\section{The field below the electron gas and the clamp voltage of a field plate}

A long grounded field plate empties the two-dimensional electron gas beneath it when the gas reaches the voltage
\begin{equation}
V_p=q\,n_s\left(\frac{t_i}{\varepsilon_i}+\frac{t_b}{\varepsilon_b}\right)
\label{eq:ideal}
\end{equation}
above the plate. Here $q>0$ is the elementary charge and $n_s$ is the sheet density at zero voltage between plate and gas. The plate dielectric has thickness $t_i$ and permittivity $\varepsilon_i$, and the barrier has thickness $t_b$ and permittivity $\varepsilon_b$. Equation~(\ref{eq:ideal}) contains no property of the layers below the gas. This appendix traces that absence to one assumption, namely that the electric field below the gas stays at its zero-voltage value while the gas is emptied. It then derives the correction for a buffer that rests on a grounded conducting substrate.

\subsection{Model and conventions}

The layers are, from top to bottom, the grounded plate, the plate dielectric, the barrier, the electron gas, an insulating buffer of thickness $t_s$ and permittivity $\varepsilon_s$, and a conducting substrate. The coordinate $z$ points downward from the plate, and $x$ runs along the channel from gate to drain. All permittivities are absolute, $\varepsilon=\kappa\varepsilon_0$ with relative permittivity $\kappa$.

The reference state has plate, gas and substrate at zero voltage, and its gas has the density $n_s$. The function $\psi$ denotes the change of the electrostatic potential from this state. Four premises are used throughout:
\begin{enumerate}
\item Polarisation charge, interface charge, ionised impurities and trapped charge keep their reference values.
\item The gas is a sheet of zero thickness whose chemical potential does not depend on its density. A change $V$ of its voltage is then a change $\psi=V$ of its electrostatic potential.
\item The layers are linear dielectrics without mobile charge.
\item The covered stretch is long, in a sense that is derived below.
\end{enumerate}
By the first premise, the built-in potentials and fixed charges that set $n_s$ drop out of every equation for $\psi$. Between plate and substrate, the one charge that changes is that of the electrons.

\subsection{Where the assumption enters}

Far from the ends of the plate, $\psi$ depends on $z$ alone. The change of the displacement, $D=-\varepsilon\,d\psi/dz$, is then uniform between plate and gas. Since $\psi$ rises from zero at the plate to $V$ at the gas,
\begin{equation}
D_{\mathrm{above}}=-C_pV,\qquad
\frac{1}{C_p}=\frac{t_i}{\varepsilon_i}+\frac{t_b}{\varepsilon_b},
\label{eq:cp}
\end{equation}
where $C_p$ is the capacitance per area between plate and gas. When the density falls from $n_s$ to $n$, the charge of the sheet changes by $+q(n_s-n)$. Gauss's law across the gas gives
\begin{equation}
D_{\mathrm{below}}+C_pV=q\,(n_s-n).
\label{eq:gauss}
\end{equation}

This balance holds for any structure under the gas. To obtain equation~(\ref{eq:ideal}), one sets
\begin{equation}
D_{\mathrm{below}}=0 .
\label{eq:assumption}
\end{equation}
The density is then $n=n_s-C_pV/q$, and it vanishes at $V=qn_s/C_p=V_p$.

Equation~(\ref{eq:assumption}) does not require a zero field in the buffer. It requires an unchanged one. A static buffer field, however large, is part of the reference state and is already contained in $n_s$. The assumption fails when the voltage between gas and substrate changes, and this happens in the off-state if the drain pulls the gas up while the substrate stays at ground.

\subsection{The correction}

Let the substrate be held at the voltage $V_B$. The buffer contains no changing charge, so its displacement change is uniform:
\begin{equation}
D_{\mathrm{below}}=C_s\,(V-V_B),\qquad C_s=\frac{\varepsilon_s}{t_s}.
\label{eq:cs}
\end{equation}
Inserted in equation~(\ref{eq:gauss}), this gives
\begin{equation}
n=n_s-\frac{C_pV+C_s(V-V_B)}{q}.
\label{eq:density}
\end{equation}
For a grounded substrate, $V_B=0$, the density vanishes at
\begin{equation}
V_c=\frac{q\,n_s}{C_p+C_s}=\frac{V_p}{1+r},\qquad
r=\frac{C_s}{C_p}=\frac{\varepsilon_s}{t_s}\left(\frac{t_i}{\varepsilon_i}+\frac{t_b}{\varepsilon_b}\right).
\label{eq:vc}
\end{equation}
Plate and substrate act as two gates in parallel, and both remove electrons as the gas rises. The first correction in $r$ is
\begin{equation}
\delta V^{(1)}=-r\,V_p=-q\,n_s\,\frac{C_s}{C_p^2},
\label{eq:first}
\end{equation}
and the remainder follows from the same expression:
\begin{equation}
V_c-\left(V_p+\delta V^{(1)}\right)=\frac{r^2}{1+r}\,V_p .
\label{eq:remainder}
\end{equation}
The remainder is positive, so the first correction overstates the reduction of the clamp voltage.

The ratio $r$ grows with the thickness of the plate dielectric. A thick dielectric weakens the hold of the plate on the gas and leaves that of the substrate as it was. The same step that raises $V_p$ therefore makes equation~(\ref{eq:ideal}) less accurate. At fixed $n_s$ and $t_s$, the limit $t_i\to\infty$ of equation~(\ref{eq:vc}) is
\begin{equation}
V_c\;\to\;\frac{q\,n_s}{C_s}=\frac{q\,n_s\,t_s}{\varepsilon_s},
\label{eq:ceiling}
\end{equation}
whereas $V_p$ grows without bound. Equation~(\ref{eq:ceiling}) is a ceiling on the clamp voltage that no choice of plate dielectric can lift.

\subsection{Size for a thick oxide under the plate}

Consider a model gallium nitride device with a silicon dioxide plate dielectric of 400 nm. The assumed relative permittivities are 3.9 for the oxide, 9 for the barrier and 9.5 for the buffer. The barrier has an assumed thickness of 25 nm, the buffer an assumed thickness of 4500 nm, and the gas an assumed density of 8 × 10¹² cm$^{-2}$. The results below belong to this model.

Equation~(\ref{eq:ideal}) gives $V_p=152.5$ V. The capacitance ratio is $r=0.222$, and the first correction is
\begin{equation}
\delta V^{(1)}=-33.9\ \mathrm{V}.
\end{equation}
The full expression, equation~(\ref{eq:vc}), gives $V_c=124.8$ V, a change of -27.7 V. The remainder in equation~(\ref{eq:remainder}) is 6.2 V. The ceiling in equation~(\ref{eq:ceiling}) lies at 686 V.

The plot below shows $V_p$ and $V_c$ against the oxide thickness, with the buffer held at 4500 nm, the gas density at 8 × 10¹² cm$^{-2}$ and the other model parameters also unchanged. The gap between the curves widens as the oxide thickens: $V_p$ rises along a straight line and crosses the ceiling, whereas $V_c$ bends over and stays below it.

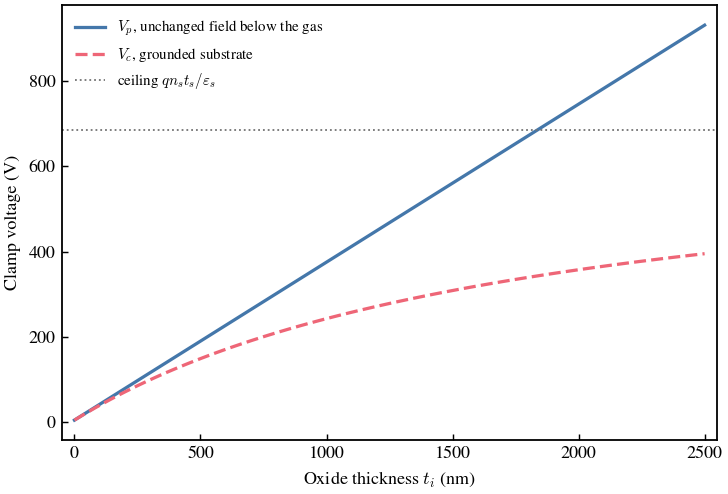

One fraction describes the effect in several ways:
\begin{equation}
s=\frac{r}{1+r}=\frac{C_s}{C_p+C_s},
\label{eq:share}
\end{equation}
which is 18.2 percent in the model.
\begin{itemize}
\item It is the relative reduction of the clamp voltage, $(V_p-V_c)/V_p$.
\item It is the share of the uncovered charge $qn_s$ whose field lines end on the substrate.
\item It is the share of $n_s$ that the balance without substrate still assigns to the gas at $V_c$, where the gas is in fact empty: $n_s-C_pV_c/q=s\,n_s$.
\end{itemize}

The second point also changes the load on the oxide. At depletion, the magnitude of the field change in the oxide is $C_pV_c/\varepsilon_i=(1-s)\,qn_s/\varepsilon_i$. In the model this is 0.304 V/nm, while equation~(\ref{eq:assumption}) would give 0.371 V/nm. The substrate thus lowers the clamp voltage and the oxide field change by the same factor.

\subsection{Why the depletion voltage is also the clamp voltage}

With the gate off and no current in the channel, the gas under the plate takes the drain voltage $V_D$ as long as $V_D<V_c$. The full drain voltage then reaches the gate side of the covered stretch. For larger $V_D$, equation~(\ref{eq:density}) has no solution with $V=V_D$ and $n\geq 0$, so gas in equilibrium with the drain cannot remain far from the ends of the plate.

Take $V_D$ large enough to empty the whole covered stretch $0<x<L$. The sheet charge change is now $qn_s$ everywhere under the plate. The solution that does not depend on $x$ has displacement changes $-C_p\psi$ above the sheet and $C_s\psi$ below it. Gauss's law gives $\psi=qn_s/(C_p+C_s)=V_c$ on the sheet, without any reference to $V_D$. The depleted stretch therefore has a plateau at $V_c$, and this plateau is the potential that the plate passes on toward the gate.

The ends of the plate disturb the plateau. The difference $w$ between the full $\psi$ and the plateau solution obeys Laplace's equation in each layer and vanishes on plate and substrate. Both solutions contain the same sheet charge, so $\varepsilon\,\partial w/\partial z$ is continuous at the gas plane as well as at the other interface. Separation of variables gives
\begin{equation}
w=\sum_m f_m(z)\left[A_m e^{-k_mx}+B_m e^{-k_m(L-x)}\right],\qquad f_m''=-k_m^2f_m .
\label{eq:modes}
\end{equation}
The terms with $B_m$ start at the drain end and reach the gate end reduced by $e^{-k_mL}$. The smallest $k_m$, called $k_1$, sets the longest decay length $\lambda=1/k_1$. A plate is long in the sense of the fourth premise if $L\gg\lambda$.

To find $k_1$, follow the ratio $T=kf/(\varepsilon f')$ through the layers. It is continuous at each interface because $f$ and $\varepsilon f'$ are. In the oxide $f\propto\sin kz$, which gives at its lower face
\begin{equation}
T_i=\frac{\tan kt_i}{\varepsilon_i}.
\end{equation}
The addition theorems for sine and cosine carry this value across the barrier:
\begin{equation}
T_a=\frac{T_i+\tan(kt_b)/\varepsilon_b}{1-\varepsilon_bT_i\tan kt_b}.
\label{eq:ta}
\end{equation}
In the buffer, $f$ is proportional to the sine of $k$ times the distance to the substrate. This gives $T=-\tan(kt_s)/\varepsilon_s$ at the gas, where the minus sign arises because that distance shrinks with increasing $z$. The condition for a mode is
\begin{equation}
T_a+\frac{\tan kt_s}{\varepsilon_s}=0 .
\label{eq:modecond}
\end{equation}

Suppose that $T_a$ stays finite and positive for $0<kt_s\leq\pi$, which is the case for the stacks evaluated here. Both terms of equation~(\ref{eq:modecond}) are positive for $0<kt_s<\pi/2$. Their sum then rises from $-\infty$ just above $kt_s=\pi/2$ to a positive value at $kt_s=\pi$. The lowest root lies between these two points, and
\begin{equation}
\frac{t_s}{\pi}<\lambda<\frac{2t_s}{\pi}.
\label{eq:bounds}
\end{equation}
The buffer thickness thus sets the scale on which the plate must be long. In the model, $\lambda=1727$ nm. Over a length of $4\lambda$, or 6909 nm, the slowest mode falls to $e^{-4}=0.0183$ of its initial value.

\subsection{A thicker buffer does not restore the ideal clamp for free}

The correction $r$ vanishes as $t_s\to\infty$, which seems to justify equation~(\ref{eq:assumption}) for a thick buffer. Equation~(\ref{eq:bounds}) shows the price. Multiplying its lower bound by $r=\varepsilon_s/(C_pt_s)$ removes the buffer thickness:
\begin{equation}
r\,\lambda>\frac{\varepsilon_s}{\pi C_p}
=\frac{\varepsilon_s}{\pi}\left(\frac{t_i}{\varepsilon_i}+\frac{t_b}{\varepsilon_b}\right).
\label{eq:tradeoff}
\end{equation}
The right-hand side depends on the buffer through its permittivity alone.

The bound is approached for a thick buffer. There $k_1$ is small, $T_a$ tends to $k/C_p$, and equation~(\ref{eq:modecond}) becomes
\begin{equation}
\tan kt_s=-r\,kt_s .
\end{equation}
Writing $kt_s=\pi+\eta$ with small $\eta$ gives $\eta=-\pi r$ to first order. Hence $\lambda=(1+r)\,t_s/\pi$ to the same order, and $r\lambda$ tends to the right-hand side of equation~(\ref{eq:tradeoff}). For the model oxide and barrier this limit is 319 nm. The following values use the same plate stack and gas density with three assumed buffer thicknesses.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t_s$ (nm) & $r$ & $V_c$ (V) & $\lambda$ (nm) & $r\lambda$ (nm)\\
\hline
2250 & 0.445 & 105.5 & 977 & 435\\
4500 & 0.222 & 124.8 & 1727 & 384\\
9000 & 0.111 & 137.2 & 3176 & 353\\
\hline
\end{tabular}
\end{center}

Down the table, the clamp voltage moves toward $V_p$ while the decay length grows. A plate of fixed length that is long above a thin buffer can thus be short above a thick one. The unchanged field below the gas and the long plate are therefore linked premises. With a grounded substrate, equation~(\ref{eq:ideal}) requires $r\ll1$ and $L\gg\lambda$ together, and by equation~(\ref{eq:tradeoff}) this implies $L\gg\varepsilon_s/(\pi C_p)$.

\subsection{Separating the correction with a substrate bias}

Equation~(\ref{eq:density}) also gives the clamp voltage for a biased substrate:
\begin{equation}
V_c(V_B)=\frac{q\,n_s+C_sV_B}{C_p+C_s},\qquad
\frac{dV_c}{dV_B}=\frac{C_s}{C_p+C_s}=s .
\label{eq:bias}
\end{equation}
It holds for $V_B>-qn_s/C_s$, so that gas is present at $V=0$. The slope equals the relative reduction in equation~(\ref{eq:share}). In the model, each volt on the substrate moves the clamp by 0.182 V.

Since $V_c(0)=(1-s)V_p$, the clamp voltage at grounded substrate and the slope together yield the value without substrate coupling:
\begin{equation}
V_p=\frac{V_c(0)}{1-dV_c/dV_B}.
\label{eq:recover}
\end{equation}
Neither $n_s$ nor any layer thickness is needed for this step. Setting $V_B=V_p$ in equation~(\ref{eq:bias}) gives $V_c=V_p$. At that bias the gas and the substrate are at the same voltage when the gas empties, the buffer field has its reference value, and equation~(\ref{eq:assumption}) is satisfied at the depletion point.

\subsection{Consequence for the plate dielectric}

If a design calls for the clamp voltage $V_p$ of equation~(\ref{eq:ideal}) with a grounded substrate, the plate capacitance must be lowered from $C_p$ to $C_p-C_s$. The total capacitance then equals the original $C_p$. At fixed $n_s$, barrier and buffer, the new dielectric thickness is
\begin{equation}
t_i'=t_i+\frac{\varepsilon_i}{C_p}\,\frac{r}{1-r},\qquad r<1 .
\label{eq:newthickness}
\end{equation}
The condition $r<1$ states that the desired voltage lies below the ceiling in equation~(\ref{eq:ceiling}), because that ceiling equals $V_p/r$. For the model device, the oxide must grow from 400 nm to 517 nm. The correction for the field below the gas is thus a change of 117 nm in the thickness of the plate oxide.